# Rayleigh drift of a silicon impurity in a trimethylaluminium source: solution key

**Problem.** A carrier gas empties a well-mixed liquid charge of trimethylaluminium that holds a dilute, less volatile silicon compound. Find the impurity fraction in the liquid and in the delivered vapour as the charge is consumed. Establish the scaling, the limiting regimes with their leading corrections, and the crossovers. Evaluate them for an assumed relative volatility $a$ = 0.3 and an initial liquid fraction $x_0$ = 10⁻⁶.

**Conventions and premises.**

- Trimethylaluminium is counted in Al(CH₃)₃ formula units in both phases, and the silicon compound in molecules.
- $n$ is the total amount of liquid, $n_0$ its initial value, $f=n/n_0$ the remaining fraction and $w=1-f$ the consumed fraction.
- $x$ is the impurity mole fraction in the liquid. $y$ is that in the delivered vapour, with the carrier gas left out of the count.
- The relative volatility $a=\dfrac{y/(1-y)}{x/(1-x)}$ is constant.
- The leaving vapour is in equilibrium with the liquid. There is no refill, no reaction and no inventory in the headspace.

## 1. The drift law [4 marks]

Solving the definition of $a$ for $y$ gives

$$y=\frac{ax}{1+(a-1)x}\;\to\;ax\qquad\text{for } x\ll1,\ |a-1|\,x\ll1 .$$

The impurity lost by the liquid appears in the vapour, so $d(nx)=y\,dn$. Expanding the left side,

$$n\,dx=(y-x)\,dn=(a-1)\,x\,dn .$$

Separation and integration from $x_0$ at $f=1$ give

$$\boxed{x=x_0f^{\,a-1},\qquad y=a\,x_0f^{\,a-1}}$$

For $a<1$ both fractions rise as the charge is consumed; for $a>1$ both fall.

The impurity still in the liquid is $nx=n_0x_0f^a$. The mean fraction in all vapour delivered so far is therefore

$$\bar y=x_0\,\frac{1-f^a}{1-f}.$$

## 2. Dimensional analysis [4 marks]

Let the total precursor pickup rate $\Phi$ be constant. The inputs $n_0$, $\Phi$ and time $t$ contain the dimensions of amount and time, and they form one dimensionless group, $t/\tau$ with $\tau=n_0/\Phi$. From $dn/dt=-\Phi$ follows $f=1-t/\tau$. Charge size and pickup rate thus set the clock, while the composition depends on $f$, $a$ and $x_0$.

The dilute balance is linear in $x$, hence $x=x_0\,G(f)$ at fixed $a$. A source stopped at $f_1$ and treated as a new charge must follow the same function, so

$$G(f_1f_2)=G(f_1)\,G(f_2).$$

Differentiating with respect to $f_2$ at $f_2=1$ gives $f\,G'=G'(1)\,G$, whose solution with $G(1)=1$ is $G=f^{\,G'(1)}$. The balance at $f=1$ fixes $G'(1)=a-1$. The power law is thus a consequence of linearity and restart invariance.

In time, $x=x_0(1-t/\tau)^{a-1}$ and

$$\frac{d\ln x}{dt}=\frac{1-a}{\tau f}.$$

The relative drift rate grows as $1/f$.

## 3. Regimes of the remaining fraction $f$ [5 marks]

**Little consumed, $w\ll1$ at fixed $a$.** The binomial series gives

$$\frac{x}{x_0}=1+(1-a)w+\tfrac12(1-a)(2-a)w^2+\dots,\qquad \frac{\bar y}{x_0}=a\left[1+\tfrac12(1-a)w+\dots\right].$$

To first order the mean drifts at half the rate of the instantaneous fraction. For $a<1$ the quadratic term of $x/x_0$ reaches a tolerance $\varepsilon$ at

$$w_\varepsilon=\sqrt{\frac{2\varepsilon}{(1-a)(2-a)}} .$$

**Nearly empty, $f\ll1$.** Within the dilute law, $x$ remains a pure power of $f$. The mean tends to $x_0$, because the whole charge has then been delivered:

$$\frac{\bar y}{x_0}=1-f^a+\dots\ (a<1),\qquad \frac{\bar y}{x_0}=1+f+\dots\ (a>1).$$

For $a<1$ the dilute law makes $x$ grow without bound, so the end of the charge requires the finite-composition result of section 5.

## 4. Regimes of the relative volatility $a$ [6 marks]

**Nearly involatile, $a\to0$.** Writing $f^a=e^{a\ln f}$ and expanding,

$$x=\frac{x_0}{f}\left[1-a\ln\frac1f+\dots\right],\qquad y=\frac{a\,x_0}{f}\left[1-a\ln\frac1f+\dots\right].$$

The leading term is pure concentration of a retained impurity. The expansion parameter $a\ln(1/f)$ reaches one at $f_v=e^{-1/a}$.

**Nearly equal volatility, $a\to1$.** Here

$$x=x_0\left[1+(1-a)\ln\frac1f+\dots\right],$$

and the expansion parameter reaches one in magnitude at $f_d=e^{-1/|1-a|}$. There $x$ has changed by a factor $e$.

**Very volatile, $a\to\infty$.** Put $s=(a-1)w$ and hold it fixed. Since $\ln(1-w)=-w-w^2/2-\dots$,

$$x=x_0e^{-s}\left[1-\frac{s^2}{2(a-1)}+\dots\right].$$

The impurity leaves over a consumed fraction $1/(a-1)$. The dilute premise now demands $a\,x_0\ll1$.

**Largest delivery at given $f$.** From $\partial\ln y/\partial a=1/a+\ln f=0$ and $\partial^2\ln y/\partial a^2=-1/a^2<0$, the delivered fraction is greatest at

$$a_m=\frac1{\ln(1/f)},\qquad y_m=\frac{x_0}{e\,f\ln(1/f)} .$$

Below $a_m$ low volatility limits delivery; above it, earlier depletion does. The condition $a=a_m$ is the same line as $f=f_v$.

**Vapour as impure as the original charge.** Setting $y=x_0$ gives

$$f_1=a^{1/(1-a)} .$$

For $a<1$ the vapour is purer than the original charge while $f>f_1$, and less pure afterwards. The limits follow from $\ln f_1=\ln a/(1-a)$:

- $a\to0$: $f_1=a\,(1+a\ln a+\dots)$.
- $a\to1$: $f_1\to1/e$.
- $a\to\infty$: $1-f_1\to\ln a/(a-1)$.

## 5. Regimes of the initial fraction $x_0$ [6 marks]

Let $A$ and $B$ be the amounts of host and impurity in the liquid. The definition of $a$, with constant $a$ kept at every composition, reads $dB/dA=aB/A$. With $\theta=A/A_0$ this integrates to $B/B_0=\theta^a$, and hence

$$f=(1-x_0)\theta+x_0\theta^a,\qquad x=\frac{x_0\theta^a}{f}.$$

**Small $x_0$.** Division by the dilute law gives $x/(x_0f^{a-1})=(\theta/f)^a$, while $f/\theta=1+x_0(\theta^{a-1}-1)$. To first order in $x_0$, $\theta$ may be replaced by $f$ in the correction:

$$x=x_0f^{a-1}\left[1-a\,x_0\left(f^{a-1}-1\right)+\dots\right].$$

For $a<1$ the magnitude of this relative correction reaches $\varepsilon$ at

$$f_\varepsilon=\left(1+\frac{\varepsilon}{a\,x_0}\right)^{-1/(1-a)} .$$

**Crossover to an impurity-rich residue, $a<1$.** Equal amounts of host and impurity remain when $(1-x_0)\theta=x_0\theta^a$, so

$$\theta_*=\left(\frac{x_0}{1-x_0}\right)^{1/(1-a)},\qquad f_*=2(1-x_0)\,\theta_* .$$

For $f\ll f_*$ the impurity dominates, $f\to x_0\theta^a$, and

$$1-x\to\frac{1-x_0}{x_0}\left(\frac f{x_0}\right)^{(1-a)/a}.$$

The liquid fraction therefore saturates at one.

**Large $x_0$.** Let $\delta=1-x_0\ll1$. Then $f\to\theta^a$ and the host fraction is

$$1-x=\delta\,f^{\,1/a-1}+\dots$$

This is the dilute law with the two components exchanged and $a$ replaced by $1/a$.

## 6. Numbers for the source [5 marks]

The model charge is $n_0$ = 2 mol and the pickup rate is $\Phi$ = 2 × 10⁻⁶ mol/s, so $\tau$ = 1.00 × 10⁶ s. The first vapour has $y=a\,x_0$ = 3.00 × 10⁻⁷.

| $f$ | $x/x_0$ | $y/x_0$ | $\bar y/x_0$ |
|---|---|---|---|
| 0.900 | 1.08 | 0.323 | 0.311 |
| 0.500 | 1.62 | 0.487 | 0.375 |
| 0.200 | 3.09 | 0.926 | 0.479 |
| 0.100 | 5.01 | 1.50 | 0.554 |
| 0.0500 | 8.14 | 2.44 | 0.624 |

With $\varepsilon$ = 0.01, the crossovers are met in this order as the source empties:

| Crossover | Remaining fraction |
|---|---|
| quadratic term reaches $\varepsilon$, $1-w_\varepsilon$ | 0.870 |
| liquid enriched by a factor $e$, $f_d$ | 0.240 |
| vapour reaches $x_0$, $f_1$ | 0.179 |
| impurity inventory down by a factor $e$, $f_v$ | 0.0357 |
| dilute correction reaches $\varepsilon$, $f_\varepsilon$ | 3.46 × 10⁻⁷ |
| host and impurity equal, $f_*$ | 5.37 × 10⁻⁹ |

The vapour reaches the original liquid fraction after $t=\tau(1-f_1)$ = 8.21 × 10⁵ s. At $f$ = 0.0500 the relative correction for finite dilution has magnitude 2.14 × 10⁻⁶, so the dilute law serves throughout the first table.

The plot below shows the three fractions of the dilute law against $f$ for $a$ = 0.3, on logarithmic axes. Liquid and instantaneous vapour follow parallel straight lines, and the vapour crosses the original liquid fraction at $f_1$. The mean over all delivered vapour rises more slowly and stays below $x_0$.

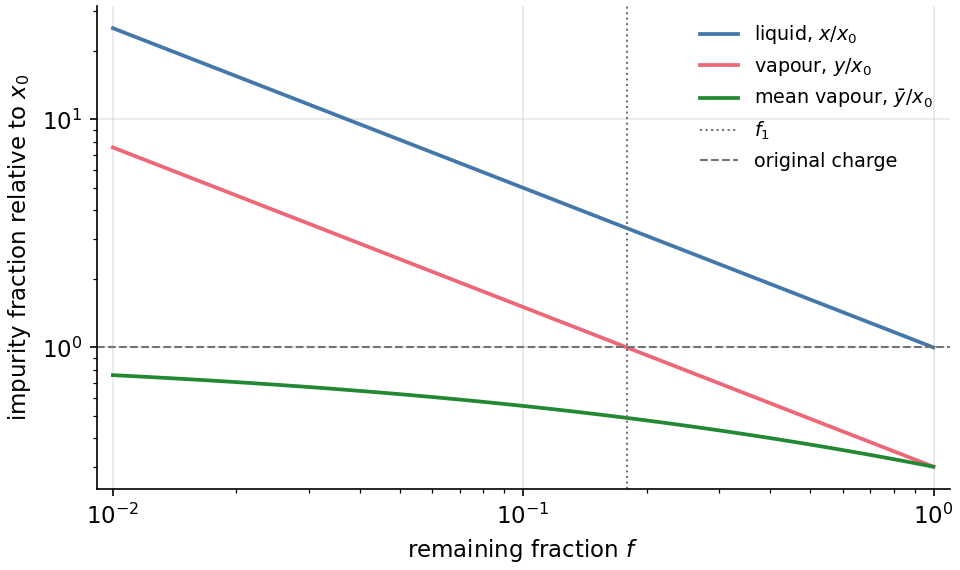

**Check of the limiting forms.** The first-order expressions for $x/x_0$ compare with the full dilute law as follows.

| $f$ | Law | Small $w$ | Small $a$ | $a$ near 1 |
|---|---|---|---|---|
| 0.900 | 1.08 | 1.07 | 1.08 | 1.07 |
| 0.100 | 5.01 | 1.63 | 3.09 | 2.61 |

In the first row each form agrees with the law within the relative tolerance $\varepsilon$. In the second row each falls short by more than a third.

**Stopping rule.** If the delivered fraction may rise by a factor $r>1$ above its first value and $a<1$, the source must be changed at

$$f_r=r^{-1/(1-a)} .$$

For $r$ = 2 this leaves a fraction 0.371 of the charge unused. As $a\to0$, $f_r=r^{-1}(1-a\ln r+\dots)$; as $a\to1$ from below, $f_r\to0$. At fixed $r$ the unused fraction is independent of $x_0$, charge size and pickup rate under the dilute premises.